# Setting the magnetisation of a polarisation-converting reflector

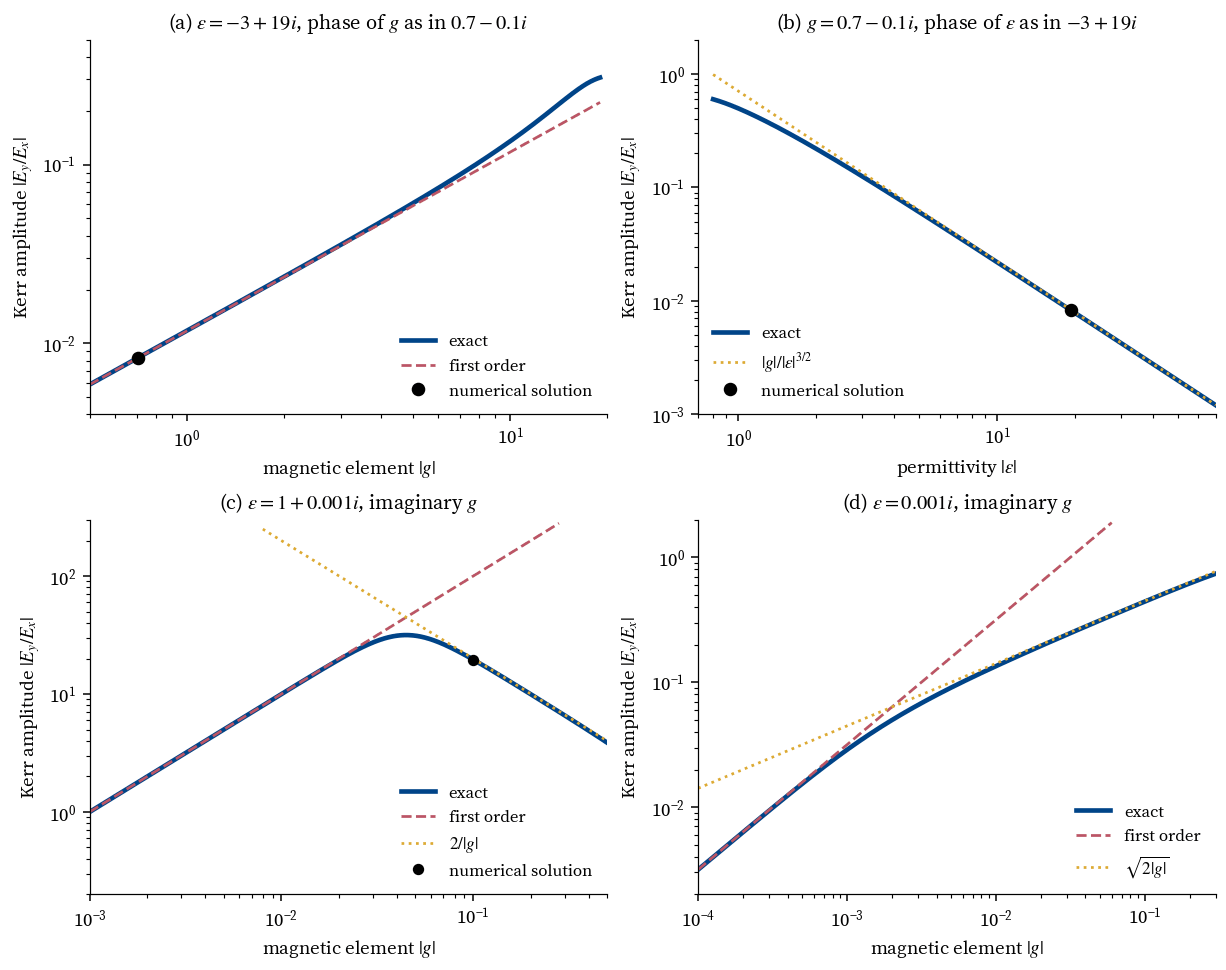

**Need.** Light polarised along $x$ falls normally from vacuum on a thick medium magnetised along the surface normal. The reflected light must satisfy two conditions:

- The field ratio $|E_y/E_x|$ is at least 20.
- The $y$-polarised part carries at least $10^{-4}$ of the incident intensity.

The free choices are the permittivity $\varepsilon$ and the magnetic element $g$ (the antisymmetric off-diagonal element of the permittivity tensor). The curves are closed-form solutions for a uniform half-space. The media are models, not named materials.

## Choosing the medium and $|g|$

Follow the blue curves: only one panel has a blue curve that rises above 1. That fixes the medium as $\varepsilon = 1 + i\kappa$ with $\kappa = 0.001$, and $g$ imaginary.

Now lay a horizontal line at 20 across that panel. It cuts the blue curve twice, and the upper cut lies just left of the black point. Between the cuts, the ratio condition is met.

The intensity condition narrows this window from below. Near $\varepsilon = 1$ the converted field is $|E_y| \approx |g|/4$ per unit incident field, so $10^{-4}$ in intensity requires $|g| \ge 0.04$. This field keeps growing on both sides of the blue maximum. The ratio falls on the right because $E_x$ recovers faster than $E_y$ grows.

**Choice: $|g| = 0.06$**, a little to the right of the maximum. The converted intensity is $(0.06/4)^2 = 2.25\times10^{-4}$. The element may fall by a factor of 1.5 before the intensity condition fails, or rise by about 1.6 before the ratio condition does.

## Scaling the choice to another batch

The two flanks of the curve respond differently to the material. For $\varepsilon = 1 + \delta + i\kappa$, with $\delta$, $\kappa$ and $|g|$ all small,

$$\left|\frac{E_y}{E_x}\right| \approx \frac{|g|}{\left|\,\delta + i\kappa - |g|^2/2\,\right|}.$$

The denominator measures what is left of the ordinary reflection. With $\delta = 0$, loss dominates it on the left flank, giving $|g|/\kappa$; magnetisation dominates on the right, giving $2/|g|$. The dashed and dotted lines cross where the two terms are equal, and the maximum lies directly below that crossing:

$$|g|_{\max} = \sqrt{2\kappa}, \qquad \left|\frac{E_y}{E_x}\right|_{\max} = \frac{1}{\sqrt{\kappa}}.$$

More loss therefore lowers the left flank and leaves the dotted line in place. The maximum moves down and to the right, parallel to that line.

Suppose a new batch has $\kappa = 0.002$. Its maximum lies at $|g| = 0.063$, with a ratio of 22.4. The chosen 0.06 is now almost at the optimum and still gives 22.3, so no retuning is needed. At this setting the loss limit is

$$\kappa = \sqrt{(0.06/20)^2 - (0.06^2/2)^2} = 0.0024,$$

which is 2.4 times the original loss. Retuning $|g|$ gains little, since above $\kappa = 1/20^2 = 0.0025$ even the maximum lies below 20.

The real part of $\varepsilon$ needs closer control. At the original loss and $|g| = 0.06$, the ratio stays above 20 for

$$\left|\delta - 0.0018\right| \le \sqrt{0.003^2 - 0.001^2} = 0.0028,$$

so $\mathrm{Re}\,\varepsilon$ may range from 0.9990 to 1.0046. The window is off-centre because magnetisation shifts the zero of ordinary reflection above $\varepsilon = 1$. If the composition can be trimmed, aim for $\mathrm{Re}\,\varepsilon = 1.0018$: the real terms then cancel, and the ratio rises from 29 to $0.06/0.001 = 60$, well above anything on the blue curve.

**Specification**

| Quantity | Setting | Allowed range, others fixed |
|---|---:|---:|
| $\lvert g\rvert$, imaginary $g$ | 0.06 | 0.04 to just below 0.10 |
| $\mathrm{Im}\,\varepsilon$ | 0.001 | up to 0.0024 |
| $\mathrm{Re}\,\varepsilon$ | 1.000 | 0.9990 to 1.0046 |

These margins assume no light returns from the back face. With so little loss, the round-trip field falls by a factor $e$ only over a depth of about 160 wavelengths, so the medium must be many times thicker than that or end in a non-reflecting termination.